# Additive impurity budget: sulphur in vapour-grown InP

## Problem

An InP layer grows from an indium alkyl, phosphine and a carrier gas, with flows (molecules per second) $F_{\rm III}$, $F_{\rm V}=RF_{\rm III}$ and $F_c=SF_{\rm III}$. Stream $i$ brings $y_i$ impurity molecules per host molecule, each containing one sulphur atom X. In terms of the mole fraction $x_i$, $y_i=x_i/(1-x_i)$, so the two agree to first order in the trace.

Use a model with one gas state and one surface state for sulphur, defined by four premises.

1. All streams carry sulphur as the same molecule and mix in one well-stirred cell at temperature $T$ and pressure $P$. The gas is ideal, and the volume outflow is taken as that of the unreacted feed, $Q=(1+R+S)F_{\rm III}k_BT/P$.
2. The alkyl contains one indium atom and has concentration $c_{\rm In}$. It deposits irreversibly on an area $A$ with flux $k_{\rm In}c_{\rm In}$. Phosphine is in excess, and the solid contains $N_{\rm III}$ indium atoms per unit volume.
3. The impurity, at concentration $c$, adsorbs with flux $k_Xc$ into a surface state of areal density $n$. An adsorbed atom returns to the gas as the original molecule at rate $k_d$, or is buried at rate $b=v/d$. Here $v$ is the growth velocity and $d$ the thickness of one atomic layer.
4. The state is steady. Sulphur takes phosphorus sites and is dilute: it changes neither $Q$, $v$ nor any rate coefficient.

| Given condition | Value |
|---|---|
| $T$ and $P$ | 900 K and 10000 Pa |
| Molar alkyl flow $F_{\rm III}/N_A$ | 3 × 10⁻⁷ mol/s |
| $R$ and $S$ | 200 and 10000 |
| $A$ | 50 cm² |
| $y_{\rm III}$ | 5 × 10⁻⁸ |
| $y_{\rm V}$ | 5 × 10⁻⁹ |
| $y_c$ | 10⁻¹¹ |

| Assumed model parameter | Value |
|---|---|
| $N_{\rm III}$ | 2 × 10²² cm⁻³ |
| $d$ | 0.3 nm |
| $k_{\rm In}$ | 5 cm/s |
| $k_X$ | 10 cm/s |
| $k_d$ | 3 s⁻¹ |

All numerical results belong to this model with its assumed parameters.

**(a)** Find the sulphur concentration $[X]$ in the layer in closed form.

**(b)** Evaluate the contribution of each stream.

**(c)** Find the largest $y_{\rm V}$ that keeps $[X]$ at or below 2 × 10¹⁵ cm⁻³.

**(d)** Raise $R$ to 400 at fixed alkyl flow and total flow. Find $[X]$ for constant $k_d$ and for $k_d\propto R$.

**(e)** Derive the budget for a general linear reactor and compare it with the model.

## Solution

### (a) Closed form

**Indium.** The feed leaves through the exhaust or deposits, so $F_{\rm III}=(Q+k_{\rm In}A)c_{\rm In}$. The deposited fraction and the growth velocity are

$$f_{\rm In}=\frac{k_{\rm In}A}{Q+k_{\rm In}A},\qquad v=\frac{f_{\rm In}F_{\rm III}}{AN_{\rm III}}. \tag{1}$$

**Sulphur.** The three feeds add to

$$F_X=F_{\rm III}\,(y_{\rm III}+Ry_{\rm V}+Sy_c). \tag{2}$$

The balances of the gas and of the surface are

$$F_X=Qc+A(k_Xc-k_dn),\qquad k_Xc=(k_d+b)\,n. \tag{3}$$

The second balance gives the net uptake $k_Xc-k_dn=bn=pk_Xc$, where

$$p=\frac{b}{b+k_d}$$

is the probability that an adsorbed atom is buried before it desorbs. The first balance then reads $F_X=(Q+pk_XA)c$. The buried fraction of the sulphur feed is

$$f_X=\frac{Abn}{F_X}=\frac{pk_XA}{Q+pk_XA}. \tag{4}$$

**Layer.** Sulphur enters the solid at the rate $f_XF_X$, while the solid gains volume at the rate $Av=f_{\rm In}F_{\rm III}/N_{\rm III}$. Their quotient is the concentration:

$$\boxed{[X]=\eta N_{\rm III}\,(y_{\rm III}+Ry_{\rm V}+Sy_c)} \tag{5}$$

with

$$\eta=\frac{f_X}{f_{\rm In}}=\frac{pk_X}{k_{\rm In}}\,\frac{Q+k_{\rm In}A}{Q+pk_XA}. \tag{6}$$

The weights $R$ and $S$ arise because the alkyl flow sets the amount of solid, while each stream delivers sulphur in proportion to its own flow.

The efficiency $\eta$ is a ratio of two capture probabilities and contains none of the $y_i$. From (6),

$$\eta-1=\frac{Q\,(pk_X-k_{\rm In})}{k_{\rm In}(Q+pk_XA)},$$

so $\eta$ exceeds 1 when $pk_X>k_{\rm In}$. Since $f_X<1$, it stays below $1/f_{\rm In}$.

### (b) Numbers

The outflow is $Q$ = 2290 cm³/s. Equation (1) gives $f_{\rm In}$ = 0.0984 and $v$ = 0.178 nm/s. The burial rate is then $b$ = 0.593 s⁻¹, and $p$ = 0.165. Equations (4) and (6) give $f_X$ = 0.0348 and $\eta$ = **0.353**.

| Stream | Weight | Weighted trace | Contribution to $[X]$ (cm⁻³) | Share (%) |
|---|---|---|---|---|
| Alkyl | 1 | 5.00 × 10⁻⁸ | 3.53 × 10¹⁴ | 4.3 |
| Phosphine | 200 | 1.00 × 10⁻⁶ | 7.07 × 10¹⁵ | 87.0 |
| Carrier | 10000 | 1.00 × 10⁻⁷ | 7.07 × 10¹⁴ | 8.7 |
| Sum | | 1.15 × 10⁻⁶ | **8.12 × 10¹⁵** | 100 |

The phosphine is purer than the alkyl by a factor of 10, yet it supplies 20 times as much sulphur. The carrier is the purest stream and still contributes more than the alkyl. The fraction of phosphorus sites taken by sulphur is $[X]/N_{\rm III}$ = 4.06 × 10⁻⁷, consistent with the dilution in premise 4.

### (c) Phosphine specification

The concentration (5) increases with $y_{\rm V}$, so $[X]\le[X]_{\max}$ requires

$$y_{\rm V}\le\frac1R\left(\frac{[X]_{\max}}{\eta N_{\rm III}}-y_{\rm III}-Sy_c\right).$$

The limit is **6.65 × 10⁻¹⁰**, a reduction of the given trace by a factor of 7.5. With sulphur-free phosphine the other two streams leave 1.06 × 10¹⁵ cm⁻³. At these growth conditions, a target below that floor cannot be met by purifying the phosphine alone.

### (d) Changing the V/III ratio

At fixed alkyl flow and total flow, the added phosphine replaces carrier gas and $M=R+S$ is constant. Hence $Q$, $f_{\rm In}$, $v$ and $b$ are unchanged.

**Constant $k_d$.** The efficiency is also unchanged, and (5) becomes

$$[X]=\eta N_{\rm III}\left[y_{\rm III}+My_c+R\,(y_{\rm V}-y_c)\right].$$

This is a straight line in $R$ with slope $\eta N_{\rm III}(y_{\rm V}-y_c)$. At $R$ = 400 it gives **1.52 × 10¹⁶ cm⁻³**, which is 1.87 times the value in (b).

**Desorption proportional to $R$.** Assume that phosphine displaces adsorbed sulphur, so that $k_d=\kappa R$. The choice $\kappa$ = 0.015 s⁻¹ reproduces the conditions of (b). With $q=Q/(k_XA)$, equation (4) becomes

$$\frac1{f_X}=1+q+\frac{q\kappa R}{b}.$$

Equation (5) still holds, but $\eta$ now falls as $R$ rises. The phosphine contribution is

$$[X]_{\rm V}=\frac{N_{\rm III}\,y_{\rm V}}{f_{\rm In}}\,\frac{R}{1+q+q\kappa R/b}<\frac{N_{\rm III}\,y_{\rm V}\,b}{f_{\rm In}\,q\kappa},$$

and the bound equals 8.77 × 10¹⁵ cm⁻³.

At $R$ = 400 the efficiency is 0.196 and the total is **8.40 × 10¹⁵ cm⁻³**. Doubling $R$ has raised $[X]$ by 3.4 %, although phosphine now supplies 93 % of the sulphur. A weak dependence on the V/III ratio therefore does not exclude the hydride as the main source.

The curve for $k_d=\kappa R$ flattens near the bound on the phosphine contribution, 8.77 × 10¹⁵ cm⁻³, because faster desorption offsets the added sulphur, while the line for constant $k_d$ keeps rising. Both show the total $[X]$ against $R$ with the alkyl flow, the total flow and the three $y_i$ held at their values in (b). They cross at $R$ = 200, where the two desorption rates are equal.

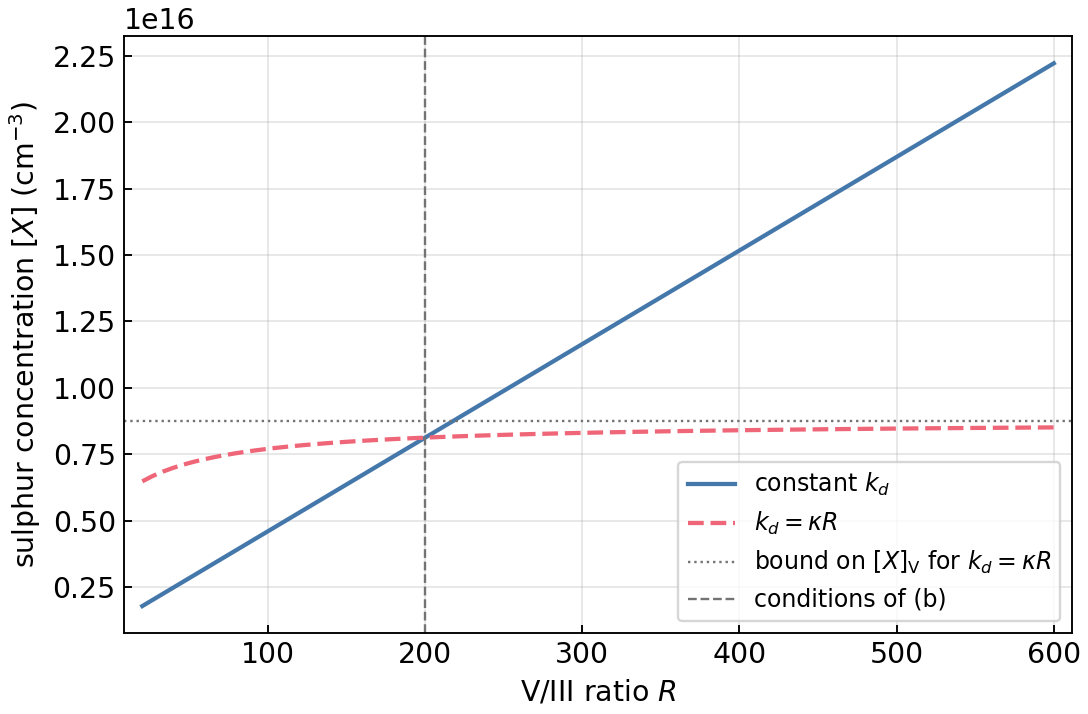

### (e) General linear reactor

Let the vector $\mathbf z$ list the numbers of sulphur atoms in any finite set of states, such as gas regions, chemical forms and surface sites. Assume first-order transfers with rates independent of the impurity content:

$$\dot{\mathbf z}=\mathbf s-K\mathbf z,\qquad \mathbf s=F_{\rm III}\,(y_{\rm III}\,\mathbf e_{\rm III}+Ry_{\rm V}\,\mathbf e_{\rm V}+Sy_c\,\mathbf e_c).$$

The rate matrix $K$ is taken to be invertible, and the unit vector $\mathbf e_i$ selects the state that stream $i$ feeds. If $\mathbf w$ lists the burial rates, the steady flow of sulphur into the solid is $\mathbf w^{\mathsf T}K^{-1}\mathbf s$. Let $f_{\rm In}$ again be the deposited fraction of the indium. Division by the volume growth rate $f_{\rm In}F_{\rm III}/N_{\rm III}$ gives the mean concentration in the layer:

$$[X]=N_{\rm III}\,(\eta_{\rm III}\,y_{\rm III}+\eta_{\rm V}Ry_{\rm V}+\eta_c\,Sy_c),\qquad \eta_i=\frac{\mathbf w^{\mathsf T}K^{-1}\mathbf e_i}{f_{\rm In}}. \tag{7}$$

Additivity thus follows from linearity. The single factor $\eta$ in (5) needs the further condition that the three $\eta_i$ agree, which is met when all streams feed the same state.

**Comparison with the model.** For a cell of volume $V_g$, take $\mathbf z=(V_gc,\;An)^{\mathsf T}$. The balances (3) correspond to

$$K=\begin{pmatrix}(Q+k_XA)/V_g&-k_d\\-k_XA/V_g&k_d+b\end{pmatrix},\qquad \mathbf w=\begin{pmatrix}0\\b\end{pmatrix},\qquad \mathbf e_i=\begin{pmatrix}1\\0\end{pmatrix}.$$

Since $\det K=[Q(k_d+b)+bk_XA]/V_g$,

$$\mathbf w^{\mathsf T}K^{-1}\mathbf e_i=\frac{bk_XA}{Q(k_d+b)+bk_XA}=f_X.$$

The cell volume cancels, and (7) reduces to (5) with the efficiency (6).

**Unequal efficiencies.** Return to the conditions of (b), but assume that the alkyl carries a second sulphur compound with its own gas and surface states, the same $k_X$ and no desorption. For it $p=1$, so (6) gives $\eta_{\rm III}$ = 1.82, while $\eta_{\rm V}$ and $\eta_c$ remain 0.353. The alkyl contribution rises to 1.82 × 10¹⁵ cm⁻³ and now exceeds that of the carrier. Equation (7) gives a total of **9.59 × 10¹⁵ cm⁻³**, which the single-efficiency form (5) would underestimate by 15 %.